Dear colleague,

A cobalt line on an alumina film can take up oxygen in two ways: as cobalt oxide, or as the double oxide CoAl₂O₄. If the double oxide forms from its two component oxides with a negative Gibbs energy, it is stable over a wider range of oxygen pressure than the simple oxide. I derive the two limits for a general pair of oxides AO and B₂O₃ and then put in numbers for a model of your line.

## Premises

1. The temperature $T$ is fixed and the total pressure is $p^\circ = 1$ bar. The gas exchanges oxygen, and no other element, with the solids.
2. The gas is ideal. With $p = p_{\mathrm{O_2}}/p^\circ$, the chemical potential of oxygen is $\mu = \mu^\circ + RT\ln p$ per mole of O₂.
3. The solids are pure and stoichiometric, without mutual solubility. Interface and strain energies are left out.
4. Element A occurs as the metal A, as AO, as one higher oxide AO$_{1+2m}$ with $m>0$, or in AB₂O₄. Element B occurs as B₂O₃ or in AB₂O₄, and its valence stays the same throughout.
5. Equilibrium is reached.

Three standard Gibbs energies enter, each for the reaction as written:

$$\mathrm{A} + \tfrac12\,\mathrm{O_2} \to \mathrm{AO}: \quad g_1$$

$$\mathrm{AO} + m\,\mathrm{O_2} \to \mathrm{AO}_{1+2m}: \quad g_2$$

$$\mathrm{AO} + \mathrm{B_2O_3} \to \mathrm{AB_2O_4}: \quad \Delta G_{\mathrm{ox}} < 0$$

## The quantity to be minimised

Let the solids take up $n$ moles of O₂ from a large gas reservoir. The Gibbs energy of the reservoir then falls by $n\mu$. At constant temperature and pressure, the Gibbs energy of solids and reservoir together cannot rise in a spontaneous change. Equilibrium is therefore the minimum of

$$\Phi = G_{\text{solids}} - n\mu .$$

I count $\Phi$ from the state in which all of A is metal and all of B is B₂O₃. Forming a product from that state with $n$ moles of O₂ changes $\Phi$ by the standard reaction Gibbs energy minus $nRT\ln p$, because the term $n\mu^\circ$ is already contained in the standard reaction Gibbs energy. Per mole of A this gives:

| Form of A | O₂ taken up | Change of $\Phi$ |
|---|---|---|
| A | $0$ | $\varphi_0 = 0$ |
| AO | $1/2$ | $\varphi_1 = g_1 - \tfrac12 RT\ln p$ |
| AO$_{1+2m}$ | $1/2+m$ | $\varphi_2 = g_1+g_2-(\tfrac12+m)RT\ln p$ |
| AB₂O₄ | $1/2$ | $\varphi_s = g_1+\Delta G_{\mathrm{ox}}-\tfrac12 RT\ln p$ |

The double oxide takes up as much oxygen as AO does, since B₂O₃ brings its own oxygen along.

## The range of the simple oxide

Without B₂O₃, the metal and AO have equal $\Phi$ when $\varphi_1=0$. AO and the higher oxide have equal $\Phi$ when $\varphi_1=\varphi_2$. These two conditions give

$$\ln p_1 = \frac{2g_1}{RT}, \qquad \ln p_2 = \frac{g_2}{mRT}.$$

I take $p_1<p_2$, so that AO has a range of its own. Below $p_1$ we have $\varphi_1>0$ and $\varphi_2>\varphi_1$, so the metal is stable. Between $p_1$ and $p_2$, $\varphi_1$ is the lowest of the three. Above $p_2$ we have $\varphi_2<\varphi_1<0$, and the higher oxide is stable.

## When the double oxide forms

Let there be $a$ moles of A and $b$ moles of B₂O₃ in all, of which $s$ moles of each are bound in AB₂O₄. The remaining $a-s$ moles of A adopt the form with the lowest value,

$$\varphi_{\mathrm{bin}} = \min(\varphi_0,\varphi_1,\varphi_2).$$

The remaining B₂O₃ contributes nothing, since it is part of the reference state. Hence

$$\Phi(s) = (a-s)\,\varphi_{\mathrm{bin}} + s\,\varphi_s, \qquad \frac{d\Phi}{ds} = \varphi_s-\varphi_{\mathrm{bin}} .$$

The slope does not depend on $s$, $a$ or $b$. If it is negative, the double oxide forms until A or B₂O₃ is used up. If it is positive, no double oxide remains. The criterion is thus the same for a thick line on a thin film as for a thin line on a thick film.

A negative slope requires $\varphi_s$ to lie below each of the three values.

**Against AO.** The difference is $\varphi_s-\varphi_1=\Delta G_{\mathrm{ox}}$, which is negative at every $p$. AO and B₂O₃ therefore never coexist at equilibrium.

**Against the metal.** The condition $\varphi_s<0$ reads $\tfrac12RT\ln p > g_1+\Delta G_{\mathrm{ox}}$. The lower limit is

$$\boxed{\ln p_{\text{low}} = \frac{2(g_1+\Delta G_{\mathrm{ox}})}{RT} = \ln p_1 + \frac{2\,\Delta G_{\mathrm{ox}}}{RT}}$$

**Against the higher oxide.** The condition $\varphi_s<\varphi_2$ reads $\Delta G_{\mathrm{ox}} < g_2 - mRT\ln p$. The upper limit is

$$\boxed{\ln p_{\text{up}} = \frac{g_2-\Delta G_{\mathrm{ox}}}{mRT} = \ln p_2 - \frac{\Delta G_{\mathrm{ox}}}{mRT}}$$

Since $\Delta G_{\mathrm{ox}}$ is negative, the first limit lies below $p_1$ and the second above $p_2$.

## What coexists at the limits

At either limit the slope $d\Phi/ds$ vanishes, so $\Phi$ is the same for every allowed $s$, and all three solids can be present together. Because $p_{\text{low}}<p_1$, the binary form of A at the lower limit is the metal, and the three solids are A, B₂O₃ and AB₂O₄. Because $p_{\text{up}}>p_2$, the three solids at the upper limit are AO$_{1+2m}$, B₂O₃ and AB₂O₄. When $T$ is varied, each limit traces a three-phase line in a diagram of $\ln p$ against temperature.

If A is in excess, the B₂O₃ is used up between $p_{\text{low}}$ and $p_1$, and metal is left beside the double oxide. This leftover metal turns to AO at $p_1$, as it would without B₂O₃.

## One rule for both shifts

Let $n$ be the number of moles of O₂ exchanged per mole of AB₂O₄ in the redox step. The limit then moves by $|\Delta G_{\mathrm{ox}}|/(nRT)$ in $\ln p$. It moves down if the double oxide is the oxidised side of the step, and up if it is the reduced side. The value of $n$ belongs to the step: it is $1/2$ at the lower limit and $m$ at the upper one. The width of the range in $\ln p$ is therefore

$$\ln\frac{p_{\text{up}}}{p_{\text{low}}} = \ln\frac{p_2}{p_1} + \left(2+\frac1m\right)\frac{|\Delta G_{\mathrm{ox}}|}{RT}.$$

## Illustration: a cobalt line on alumina

Take A = Co and B = Al, with Co₃O₄ as the higher oxide. Per cobalt atom, Co₃O₄ is CoO$_{4/3}$, so $1+2m=4/3$ and $m=1/6$. The upper shift is then $6|\Delta G_{\mathrm{ox}}|/RT$, three times the lower one.

The anneal is at 800 K. The three energies are assumed parameters of a model line: $g_1$ = −180 kJ/mol, $g_2$ = −20 kJ/mol and $\Delta G_{\mathrm{ox}}$ = −25 kJ/mol. The results below are therefore the model's. They are values of $p$, that is, oxygen pressures divided by 1 bar.

| Oxide | Lower limit | Upper limit |
|---|---|---|
| CoO | 3.13 × 10⁻²⁴ | 1.46 × 10⁻⁸ |
| CoAl₂O₄ | 1.70 × 10⁻²⁷ | 90.9 |

Double oxide formation lowers the lower limit by a factor of 1840 and raises the upper limit by a factor of 6.22 × 10⁹. The range grows from 15.7 to 28.7 powers of ten.

$\Delta G_{\mathrm{ox}}$ is varied in the plot of the four limits, while $T$ = 800 K, $g_1$ = −180 kJ/mol and $g_2$ = −20 kJ/mol are held fixed; the vertical line marks the model's value of −25 kJ/mol. The two oxides have the same limits at $\Delta G_{\mathrm{ox}}=0$. As $\Delta G_{\mathrm{ox}}$ becomes more negative, the range of CoAl₂O₄ widens in both directions, and on the logarithmic scale its upper limit moves three times as far as its lower one.

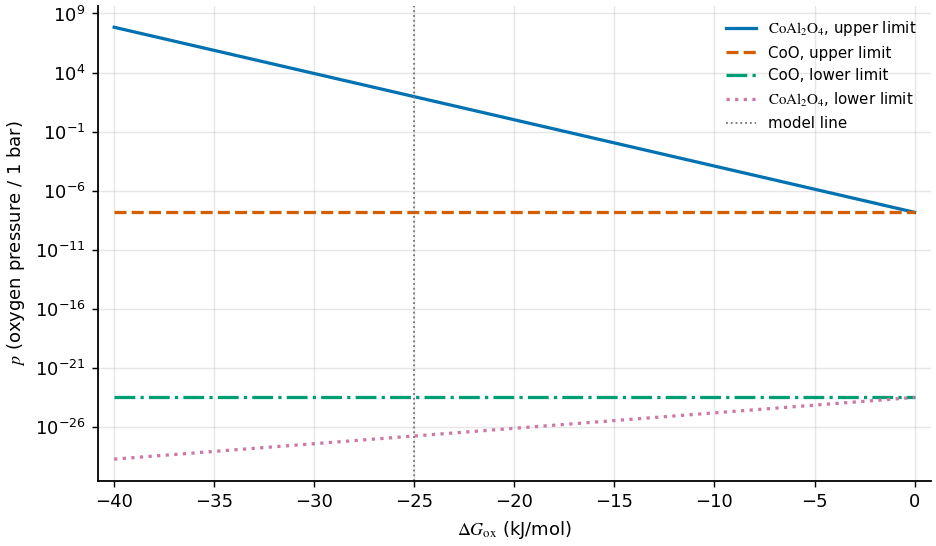

For your anneal this has two consequences within the model:

- **At the reducing end.** Let the gas hold $p$ = 10⁻²⁵. This lies below the lower limit of CoO, so a cobalt line without alumina stays metallic. It lies above the lower limit of CoAl₂O₄, so cobalt in contact with alumina forms the aluminate. To keep that contact free of aluminate, $p$ must be below 1.70 × 10⁻²⁷.
- **At the oxidising end.** The calculated upper limit of CoAl₂O₄ exceeds $p=1$, which is pure oxygen at the total pressure of 1 bar. No gas at this total pressure reaches the limit, so the aluminate is not oxidised to Co₃O₄ and alumina. CoO by itself does turn to Co₃O₄ in pure oxygen, because its upper limit lies below $p=1$.